Start with the three necks on the left. They are free-electron gold with hard walls, and they share one waist. Each has doubled its radius at the distance $L$, so from one neck to the next only the stretch along the current changes.

The waist lets a single channel through. As the chemical potential rises past that channel's edge, the conductance climbs from zero to $2e^2/h$. The right panel shows how far the chemical potential must move to take it from 10 to 90 percent of that step, for small bias and electrons that don't interact.

Two things smear the step. One is the barrier: electrons tunnel just below its top and are partly reflected just above it. Stretch the neck by two and the curvature of the barrier top falls by four. The energy scale for tunnelling goes as the square root of the curvature, so it falls by two. That is the dashed line, $W_0\propto 1/L$. The other is heat, which by itself gives the dotted floors at $4.39\,kT$.

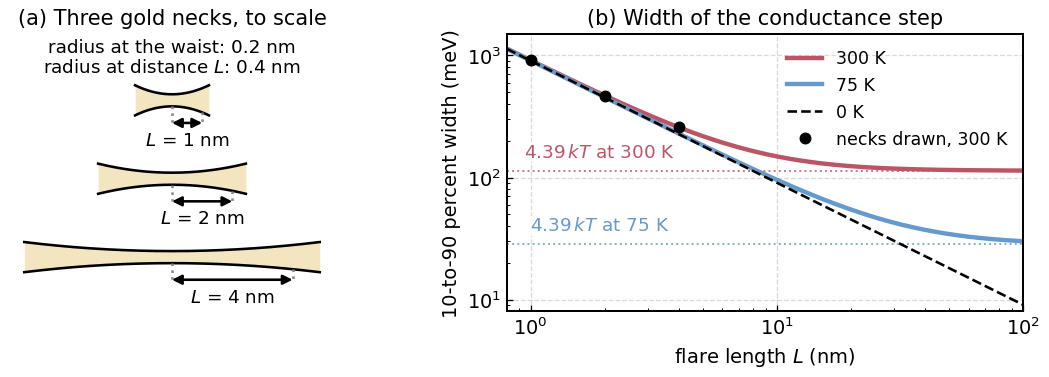

Follow the black dots from left to right. The first two sit almost on the dashed line. The third has begun to lift off, because the room-temperature floor is coming within reach.

Now find where the dashed line meets the red dotted line, and then where it meets the blue one. Read the two lengths. They differ by a factor of four, the same factor as the temperatures.

The whole curve moves with that corner. Pick any point on the red curve, divide its width by four, multiply its length by four, and you land on the blue curve. Try it from 10 nm. There is really only one curve here, drawn twice:

$$
W = kT\;F\!\left(\frac{W_0}{kT}\right),
$$

where $W$ is the full width, $W_0$ is the width at zero temperature, and $F$ is a fixed function. Only two energies enter, so only their ratio can set the shape.

Notice what is missing from that formula: gold, the waist radius, even $L$. They matter only through $W_0$. So the red curve should also serve a device with nothing metallic about it, provided that its barrier has a parabolic top and one channel is at work.

Take a split-gate point contact in a semiconductor at 4 K. With a typical barrier, its zero-temperature width is about 0.70 meV. That is far below the bottom of this plot, but 300 K is 75 times 4 K, so multiply every energy by 75. The 0.70 meV becomes about 52 meV.

Find 52 meV on the dashed line. Go straight up to the red curve, read the width there, and divide by 75. I get about 1.7 meV, and a direct calculation for that contact gives 1.69 meV. The length you passed through, somewhere between 10 and 20 nm, is not the length of the semiconductor device. It is the length of the gold neck that has the same ratio of tunnelling to heat.

The same reading tells you what limits the contact. At that length the red curve runs only slightly above its floor, so at 4 K the step is mostly a thermometer. The short gold necks are the opposite case: their width reports the shape of the barrier. That holds for the model necks. A real single-atom gold contact normally sits on its conductance plateau, and its conductance changes when atoms rearrange, so don't look for this smooth step in a switching filament.

Now one for you. Cool the split-gate contact from 4 K to 1 K and leave the barrier alone. How much narrower does the step become? The factor to room temperature is now 300, so start at 210 meV on the dashed line, go up to red, and divide by 300.

You should arrive close to the third black dot, with a width near 0.8 meV. The temperature fell by four and the width only by about two. Look at which line the red curve is following there, and you know how much further cooling can still buy.